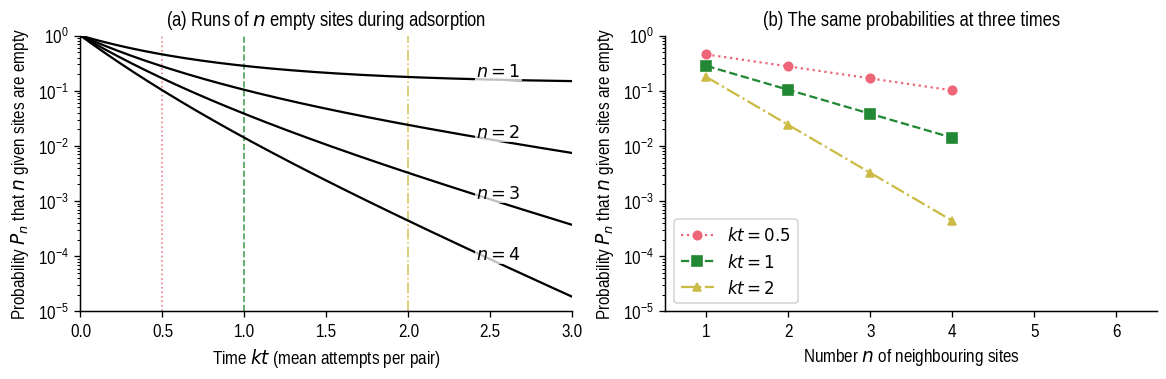

Segments land at random on an infinite line of sites, a minimal model for a suppressor polymer adsorbing on copper. Each segment needs two neighbouring empty sites and never moves or leaves. Every neighbouring pair is attempted at rate $k$, starting from an empty line at time $t=0$. The curves are the exact solution of this model; $P_n$ is the probability that $n$ given consecutive sites are all empty.

**1. In panel (b), the points at each time lie on a straight line. What would the green series give at $n=6$?**

Lengthening a run by one site adds one inner pair. If the run is still empty, that pair can't have been attempted, because the attempt would have succeeded. The probability of no attempt is $e^{-kt}$. The effect of segments entering across the two ends is the same for every run length, so each further site costs exactly this factor.

Green stands for $kt=1$. Start from its last marker, at about 0.014, and take two more steps:

$$P_6\approx 0.014\,e^{-2}\approx 0.0019.$$

**2. How long is the average gap, meaning an unbroken run of empty sites with covered sites at both ends, at $kt=1$?**

Count gaps by their right ends. Each gap has one empty site whose right neighbour is covered, so the number of gaps per site is $P_1-P_2$. The number of empty sites per site of the line is $P_1$. The mean gap length is therefore

$$\ell=\frac{P_1}{P_1-P_2}.$$

The first two green markers give about $0.28/(0.28-0.10)\approx1.6$ sites. Many gaps are thus already too short for a segment, although adsorption is still going on.

**3. Does an empty site make its neighbour more likely to be empty, or less?**

Compare two vertical distances in panel (b), for each colour: from the top edge, where $P=1$, down to the marker at $n=1$, and from there down to the marker at $n=2$. The first measures how rare an empty site is. The second measures how rare an empty neighbour is once the first site is known to be empty. If the sites were independent, the two drops would be equal.

In two of the series the second drop is shorter, so empty sites cluster. In the remaining series it is longer, so they avoid each other. The correlation changes sign during adsorption.

Both tendencies come from the size of the segment. Early on, each landing covers two neighbours together, which also leaves the empty sites bunched. Later, adjacent empty sites are just the ones that can still be filled, while single ones survive.

The change occurs when $P_2/P_1=P_1$, or $P_1=e^{-kt}$. Try $kt=1.6$: the exponential is 0.20, and the top curve in panel (a) has the same height there, within reading accuracy.

**4. What fraction of sites stays empty for ever? Use only the right-hand edge of panel (a).**

The $n=1$ curve is still falling at $kt=3$, so its height there, about 0.15, is too large. The sites still to be filled must be subtracted, and the $n=2$ curve counts the places where this can happen.

At this time the $n=3$ curve lies a factor $e^3\approx20$ below the $n=2$ curve, so most open pairs stand alone. Each such pair will eventually take one segment and lose two empty sites. Hence

$$P_1(\infty)\approx P_1-2P_2.$$

Read $P_2$ at the edge and insert it: the final empty fraction comes out near 0.135, with an uncertainty of about 0.01 from reading $P_1$. The exact limit is $e^{-2}=0.1353$, so the line jams at a coverage of about 86 %.

The estimate can be refined. A gap of three sites contains two open pairs but has room for only one segment, so the subtraction removes two sites too many. Adding $2P_3$ repairs this, and the third curve shows that the correction is below 0.001.

The limit depends on the segments staying where they land. If they could hop sideways, two single vacancies could meet and admit another segment.